## Fraction of lamp radiation above the band gap

A flash lamp is modelled as a grey radiator at temperature $T_l$: its emissivity $\varepsilon$ does not depend on photon energy $E$. The power emitted per unit area and per unit photon energy is then given by Planck's law,

$$
M_E=\varepsilon\,\frac{2\pi}{h^3c^2}\,\frac{E^3}{e^{E/k_BT_l}-1}.
$$

Let $E_g$ be the band gap of the semiconductor. The quantity sought is the fraction $F$ of the emitted energy carried by photons with $E\ge E_g$. It is a fraction of energy, not of photon number, and it refers to emission, so reflection and absorption at the wafer do not enter.

With $t=E/k_BT_l$ and $x=E_g/k_BT_l$, the prefactors cancel in the ratio:

$$
F(x)=\frac{J(x)}{J(0)},\qquad J(x)=\int_x^\infty\frac{t^3}{e^t-1}\,dt .
$$

The result to be derived, for $x\ge 0$, is

$$
F(x)=\frac{15}{\pi^4}\sum_{n=1}^{\infty}e^{-nx}\left(\frac{x^3}{n}+\frac{3x^2}{n^2}+\frac{6x}{n^3}+\frac{6}{n^4}\right).
$$

### First derivation: finite geometric sum and integration by parts

**Expanding the Planck factor.** For $t>0$ and any whole number $N\ge1$, the finite geometric sum gives

$$
\frac{1}{e^t-1}=\sum_{n=1}^{N}e^{-nt}+\frac{e^{-Nt}}{e^t-1}.
$$

Multiplication by $t^3$ and integration from $x$ to infinity yield

$$
J(x)=\sum_{n=1}^{N}\int_x^\infty t^3e^{-nt}\,dt+R_N(x),\qquad
R_N(x)=\int_x^\infty\frac{t^3e^{-Nt}}{e^t-1}\,dt .
$$

**Removing the remainder.** Since $e^t-1\ge t$,

$$
0\le R_N(x)\le\int_0^\infty t^2e^{-Nt}\,dt=\frac{2}{N^3}.
$$

The remainder vanishes as $N\to\infty$ for every $x\ge0$, so the infinite sum of the integrals equals $J(x)$.

**Evaluating one term.** Define $A_k=\int_x^\infty t^ke^{-nt}\,dt$. Then $A_0=e^{-nx}/n$, and integration by parts gives

$$
A_k=\frac{x^k}{n}e^{-nx}+\frac{k}{n}A_{k-1}.
$$

Three applications produce

$$
\begin{aligned}
A_1&=e^{-nx}\left(\frac{x}{n}+\frac{1}{n^2}\right),\\
A_2&=e^{-nx}\left(\frac{x^2}{n}+\frac{2x}{n^2}+\frac{2}{n^3}\right),\\
A_3&=e^{-nx}\left(\frac{x^3}{n}+\frac{3x^2}{n^2}+\frac{6x}{n^3}+\frac{6}{n^4}\right).
\end{aligned}
$$

Hence $J(x)=\sum_{n\ge1}A_3$.

**Normalising.** At $x=0$ only the last term of $A_3$ survives. Euler's sum $\sum_{n\ge1}n^{-4}=\pi^4/90$ gives

$$
J(0)=6\sum_{n=1}^\infty\frac1{n^4}=\frac{\pi^4}{15}.
$$

Division of $J(x)$ by $J(0)$ gives the stated result.

### Second derivation: Mellin transform

This route transforms the whole tail integral with respect to its lower limit and then identifies the function that has this transform.

**Transforming the tail.** For $\operatorname{Re}s>0$ define

$$
\widetilde J(s)=\int_0^\infty x^{s-1}J(x)\,dx .
$$

The integration region is $0<x<t<\infty$. Fubini's theorem allows the $x$ integral to be done first, because the double integral converges absolutely:

$$
\widetilde J(s)=\int_0^\infty\frac{t^3}{e^t-1}\left(\int_0^t x^{s-1}dx\right)dt
=\frac1s\int_0^\infty\frac{t^{s+3}}{e^t-1}\,dt .
$$

Riemann's integral formula states that, for $\operatorname{Re}z>1$,

$$
\int_0^\infty\frac{t^{z-1}}{e^t-1}\,dt=\Gamma(z)\zeta(z).
$$

With $z=s+4$ it gives

$$
\widetilde J(s)=\frac{\Gamma(s+4)\,\zeta(s+4)}{s}.
$$

**Splitting the gamma factor.** The recurrence $\Gamma(z+1)=z\Gamma(z)$ gives

$$
\frac{\Gamma(s+4)}{s}=(s+1)(s+2)(s+3)\,\Gamma(s).
$$

The polynomial can be rearranged as

$$
(s+1)(s+2)(s+3)=s(s+1)(s+2)+3s(s+1)+6s+6,
$$

since both sides equal $s^3+6s^2+11s+6$. Therefore

$$
\frac{\Gamma(s+4)}{s}=\Gamma(s+3)+3\Gamma(s+2)+6\Gamma(s+1)+6\Gamma(s).
$$

**Identifying the function.** Insert $\zeta(s+4)=\sum_{n\ge1}n^{-s-4}$. For $k=0,1,2,3$, Euler's gamma integral gives

$$
\int_0^\infty x^{s-1}\left(n^{k-4}x^ke^{-nx}\right)dx=n^{-s-4}\,\Gamma(s+k).
$$

Each term of $\widetilde J(s)$ is thus the transform of a known function. The sum of these functions is

$$
S(x)=\sum_{n=1}^\infty\frac{e^{-nx}}{n^4}\left[(nx)^3+3(nx)^2+6nx+6\right].
$$

Summation and integration may be exchanged because the sum of the integrals of absolute values converges for $\operatorname{Re}s>0$. So $S$ and $J$ have the same Mellin transform.

**Establishing equality.** With $u=nx$, the derivative of $e^{-u}(u^3+3u^2+6u+6)$ is $-u^3e^{-u}\le0$. Each term of $S$ therefore lies between zero and $6/n^4$. By the Weierstrass test the series converges uniformly on $x\ge0$, and $S$ is continuous. The function $J$ is continuous as well.

On a line of fixed $\operatorname{Re}s>0$, the substitution $x=e^v$ turns the Mellin transform into a Fourier transform of an integrable function. Continuous integrable functions with equal Fourier transforms are equal, so $J(x)=S(x)$ for $x>0$; continuity extends this to $x=0$.

Riemann's formula at $z=4$ supplies the normalisation $J(0)=\Gamma(4)\zeta(4)=\pi^4/15$. Dividing $S(x)$ by it and cancelling powers of $n$ again gives the stated result.

### Germanium under the lamp

Take $T_l=7000$ K. The fundamental gap of germanium is 0.66 eV at 300 K (compiled value, Wing 2021). The threshold is held at this value, so the numbers refer to germanium at that temperature. The reduced gap is

$$
x=\frac{E_g}{k_BT_l}=1.094.
$$

The first four terms of the series, including the factor $15/\pi^4$, are:

| $n$ | Term | Partial sum |
|---:|---:|---:|
| 1 | 0.90055 | 0.90055 |
| 2 | 0.04745 | 0.94800 |
| 3 | 0.00666 | 0.95466 |
| 4 | 0.00131 | 0.95598 |

The converged value is $F=0.95638$: the lamp model emits 95.64 percent of its energy above the fundamental gap and 4.36 percent below it.

The truncation error can be bounded from the first derivation. In $R_N(x)$ the factor $e^{-Nt}$ is at most $e^{-Nx}$, so the relative error after $N$ terms is at most $e^{-Nx}$. For $N=4$ this bound is 0.013, while the relative error itself is 4.3 × 10⁻⁴.

The same formula applies to any other threshold. For the direct gap of germanium, 0.8 eV at room temperature (compiled value, Waroquiers 2013), it gives $F=0.92950$. Photons between the two thresholds therefore carry 2.69 percent of the emitted energy.

The response to lamp temperature follows from $dJ/dx=-x^3/(e^x-1)$ and $x\propto1/T_l$ at fixed $E_g$:

$$
T_l\frac{dF}{dT_l}=\frac{15}{\pi^4}\frac{x^4}{e^x-1}.
$$

This is positive for $x>0$, so a hotter lamp emits a larger fraction above a fixed gap. For the fundamental gap and the stated lamp temperature, the derivative equals 0.111.

How much does the fraction above each germanium gap change with the lamp temperature? The plot shows $F$ against $T_l$ for the fundamental and the direct gap, with the thresholds held at 0.66 eV and 0.8 eV. Both curves rise steeply for a cool lamp and are much flatter at the stated 7000 K, and the direct-gap curve stays below the other throughout.

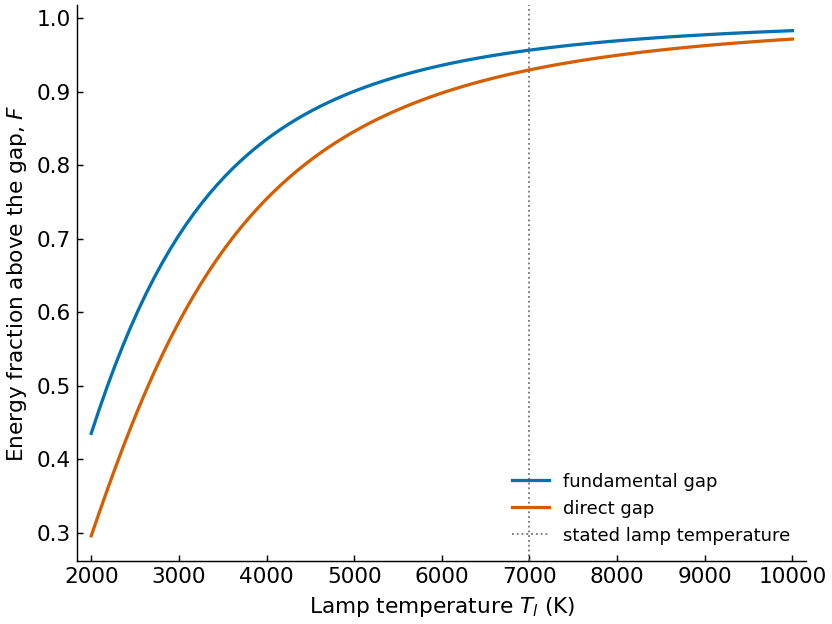

### What each route assumes

Both routes assume a Planck spectrum at a single temperature, an emissivity independent of photon energy, and a sharp threshold at fixed $E_g$.

**The first route** further uses the finite geometric sum, integration by parts and Euler's value of $\sum n^{-4}$. Its explicit remainder bound justifies the infinite sum, without a theorem on exchanging limits and integrals.

**The second route** further uses Fubini's theorem, Riemann's integral formula, the value $\zeta(4)=\pi^4/90$ and the uniqueness of the Fourier transform for continuous integrable functions. Riemann's formula takes the place of the explicit expansion of the Planck factor, and the gamma recurrence takes the place of repeated integration by parts.